**Sign rule for temperature drift when an absorbing layer grows**

**1. Result**

A wafer at temperature Tw has equal spectral absorptance a(λ) on both faces. One face sees a black heater at Th, the other sees cold walls. A layer adds the small absorptance da(λ), the same on both faces. The steady wafer temperature then shifts by

dT = ∫ da [B(Th) − 2B(Tw)] dλ / (2 ∫ a ∂B/∂Tw dλ).

- Absorption added where B(Th) > 2B(Tw) heats the wafer.
- Absorption added where B(Th) < 2B(Tw) cools it.
- An increment with the same spectral shape as a, da = εa with constant ε, causes no drift.

**2. Premises and conventions**

B(λ,T) is the Planck radiance per unit wavelength:

B(λ,T) = (2hc²/λ⁵) / (exp(hc/λkT) − 1).

All integrals over λ run from 0 to ∞. Powers are per unit wafer area, and edges are left out.

- P1. The heater is black, fills the hemisphere seen by one face and stays at fixed Th.
- P2. The walls fill the other hemisphere, return no radiation to the wafer, and their own emission is set to zero.
- P3. Wafer and layer share one uniform temperature Tw and are in local thermal equilibrium. Their optical response is linear and reciprocal.
- P4. Radiation is the sole heat exchange. Conduction, source-cell radiation and heat released by growth are set to zero.
- P5. a(λ) does not depend on Tw. Section 8 lifts this premise.
- P6. a > 0 on some wavelength interval, and 0 ≤ a + da ≤ 1.

a(λ) is the hemispherical absorptance for isotropic, unpolarised light. In terms of the directional absorptance a(λ,θ), averaged over azimuth and polarisation,

a(λ) = 2 ∫ a(λ,θ) cos θ sin θ dθ, θ from 0 to π/2.

Isotropic radiance B carries the flux πB onto a face, so the face absorbs πaB per unit wavelength.

**3. Emission of a partly transparent wafer**

Call the heater-side face h and the cold-side face c. For light falling on h, let ρ be the reflectance and τ(hc) the transmittance to the other side. Energy conservation gives

a(h) = 1 − ρ − τ(hc).

To find the emittance e(h), place the wafer in a black enclosure at its own temperature Tw. The equilibrium radiation there has radiance B(Tw) in every direction. The flux leaving face h is therefore πB(Tw), and it has three parts:

e(h) πB + ρ πB + τ(ch) πB = πB.

Hence e(h) = 1 − ρ − τ(ch). Reciprocity gives τ(ch) = τ(hc), so e(h) = a(h). The same argument gives e(c) = a(c).

By P3 the wafer's own emission depends on its temperature and not on the surroundings. The equality therefore carries over to the growth chamber. With equal faces, each face emits πaB(Tw).

**4. Steady balance**

Power absorbed from the heater: π ∫ a B(Th) dλ.

Power emitted by two faces: 2π ∫ a B(Tw) dλ.

Reflected heater light returns to the black heater. Transmitted heater light ends in the walls. Neither enters the wafer's balance again.

Define

Φ(a,T) = ∫ a [B(Th) − 2B(T)] dλ.

The net heating power is πΦ, and the steady state obeys

Φ(a,Tw) = 0. (1)

The factor 2 counts faces: one face receives heater radiation, both faces emit.

The steady state is unique. At fixed λ, B increases with T, so Φ decreases strictly with T wherever P6 supplies absorption.

**5. First-order drift**

Write the increment as da = εg(λ), with g fixed and ε a small number. The new steady temperature T(ε) satisfies

∫ (a + εg) [B(Th) − 2B(T(ε))] dλ = 0.

Differentiate with respect to ε and set ε = 0, where T = Tw:

∫ g [B(Th) − 2B(Tw)] dλ − 2 (dT/dε) ∫ a ∂B/∂Tw dλ = 0.

Define

N = ∫ da [B(Th) − 2B(Tw)] dλ,
D = 2 ∫ a ∂B/∂Tw dλ.

Multiplying the differentiated balance by ε gives, to first order,

dT = N/D. (2)

This is the stated formula. D is positive because ∂B/∂Tw > 0, so the sign of the drift is the sign of N.

The approach to the new state follows from the same quantities. Let C be a constant heat capacity per area and δ the temperature rise after a sudden small da. To first order,

C dδ/dt = π(N − Dδ), δ(0) = 0,

with the solution

δ(t) = (N/D) [1 − exp(−πDt/C)].

The initial heating rate πN/C and the final drift N/D have the same sign.

**6. One wavelength separates heating from cooling**

Set u = hc/(λkTw) and s = Th/Tw. The prefactor 2hc²/λ⁵ cancels in the ratio

q(u) = B(Th)/B(Tw) = (exp(u) − 1)/(exp(u/s) − 1).

For s > 1 this ratio increases with u. To show it, let φ(y) = y/(1 − exp(−y)). Then

d ln q/du = [φ(u) − φ(u/s)]/u,
φ′(y) = exp(−y) [exp(y) − 1 − y]/(1 − exp(−y))².

Since exp(y) > 1 + y for y > 0, φ increases. Since u > u/s, the derivative of ln q is positive.

The limits are q → s for u → 0 and q → ∞ for u → ∞.

Balance (1) restricts s:

- If s ≤ 1, then B(Th) ≤ B(Tw) at every wavelength. The integrand in (1) is nowhere positive and is negative where a > 0. No balance is possible.
- If s ≥ 2, then q > 2 at every finite wavelength. The integrand is positive where a > 0. No balance is possible.

So 1 < s < 2. Then q starts below 2 and rises without bound, and it crosses 2 once, at u = u*:

exp(u*) − 1 = 2 [exp(u*/s) − 1], λ* = hc/(u*kTw). (3)

A nonnegative increment confined to λ < λ* heats. One confined to λ > λ* cools. An increment on both sides of λ* needs the full integral N.

The sign rule also holds for a finite increment. By (1), Φ(a + da,Tw) = ∫ da [B(Th) − 2B(Tw)] dλ = N. If N > 0, the wafer at its old temperature gains heat. Since Φ falls with T, its new zero lies above Tw. If N < 0, the new zero lies below Tw. The size N/D is first order in da; its sign needs no such expansion.

**7. Increments without drift**

Let da = εa with constant ε > −1. Then

Φ(a + da,T) = (1 + ε) Φ(a,T),

and both sides vanish at the same T. The drift is zero at every order in ε.

A wavelength-independent da is a different case. With ∫ B dλ = σT⁴/π,

N = da (σ/π)(Th⁴ − 2Tw⁴).

This vanishes when Th = 2^(1/4) Tw. A wafer with wavelength-independent a has this temperature ratio by (1). For another absorptance spectrum, balance (1) can set another ratio, and a constant da then causes drift.

**8. Two extensions**

*Unequal increments.* A layer on one face can change the two face absorptances by different amounts, da(h) and da(c). The heater-side face absorbs and emits with da(h), the cold-side face emits with da(c). Hence

N = ∫ {da(h) [B(Th) − B(Tw)] − da(c) B(Tw)} dλ.

For da(h) > 0, the contribution at a given wavelength is positive when

B(Th) > [1 + da(c)/da(h)] B(Tw).

Equal increments restore the factor 2.

*Temperature-dependent absorptance.* If a depends on Tw, the derivative of Φ gains a term, and D in (2) is replaced by

D′ = 2 ∫ a ∂B/∂Tw dλ − ∫ (∂a/∂Tw) [B(Th) − 2B(Tw)] dλ.

A small temperature deviation decays when D′ > 0. Under that condition the sign of dT is still the sign of N.

**9. Illustration: GaSb film on undoped GaAs at 770 K**

*Spectrum.* The heater is at 1050 K, so s = 1.364. The compiled band gaps at 300 K are 0.73 eV for GaSb and 1.42 eV for GaAs (Wing 2021). The model lowers both by an assumed 0.2 eV to represent the hot wafer. The absorption edges are then

E(F) = 0.530 eV for the film,
E(G) = 1.22 eV for the substrate.

The substrate absorptance is modelled by three constant values:

- above E(G): a(G) = 0.7, assumed;
- between an assumed lattice-absorption edge E(L) = 0.07 eV and E(G): a(W) = 0.005, assumed;
- below E(L): a(L), fixed by the balance.

The film adds an assumed da = 0.001 on both faces between E(F) and E(G), and nothing elsewhere. The spectrum is held fixed during the drift, as P5 requires.

*Scaled integrals.* Let x = hc/(λkTw). The change of variable gives B(Tw) dλ → A W(x) dx and B(Th) dλ → A H(x) dx, with the common factor A = 2k⁴Tw⁴/(h³c²) and

W = x³/(exp(x) − 1),
H = x³/(exp(x/s) − 1).

The reversed direction of integration is absorbed by ordering the limits upward in x. Differentiation at fixed wavelength gives ∂B/∂Tw dλ → (A/Tw) V(x) dx, with

V = x⁴ exp(x)/(exp(x) − 1)².

The edges become x(L) = 1.055, x(F) = 7.988 and x(G) = 18.39.

For each band let J = ∫ (H − 2W) dx and K = ∫ V dx:

- L, from 0 to x(L): J(L) = −0.1214, K(L) = 0.3704;
- W, from x(L) to x(G): J(W) = 9.573, K(W) = 25.60;
- G, from x(G) to ∞: J(G) = 0.0147, K(G) = 0.00149;
- film band F, from x(F) to x(G): J(F) = 2.886.

*Balance before growth.* Equation (1) reads

a(L) J(L) + a(W) J(W) + a(G) J(G) = 0,

so

a(L) = −[a(W) J(W) + a(G) J(G)]/J(L) = 0.479.

This lies between 0 and 1, as an absorptance must.

*Sign.* Equation (3) gives u* = 2.208 and λ* = 8.46 μm. The film absorbs between 1.02 μm and 2.34 μm. The whole film band lies below λ*, so the film heats the wafer.

The radiance ratio B(Th)/B(Tw) is plotted against wavelength for Th = 1050 K and Tw = 770 K. It falls with wavelength and crosses 2 at λ*, where added absorption changes from heating to cooling. At the film's long-wavelength edge the ratio is still 8.4, well above 2.

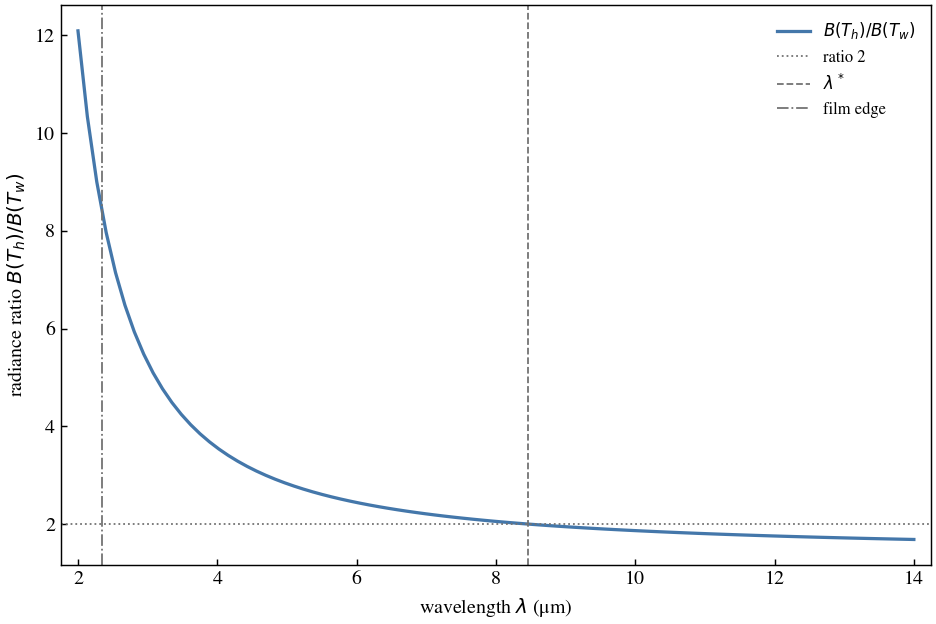

*Size.* The factor A cancels in (2):

dT = Tw da J(F) / {2 [a(L) K(L) + a(W) K(W) + a(G) K(G)]}
= 3.62 K.

Inserted into the full balance, the same increment gives a temperature rise within 3 % of this value.

*Opposite sign.* The same da placed below E(L) instead lies beyond λ*. Replacing J(F) by J(L) gives dT = −0.15 K, a cooling.

These temperatures belong to the assumed absorptance model. In it, the growing film warms the wafer at fixed heater temperature because its added absorption lies where the heater radiance exceeds twice the wafer radiance.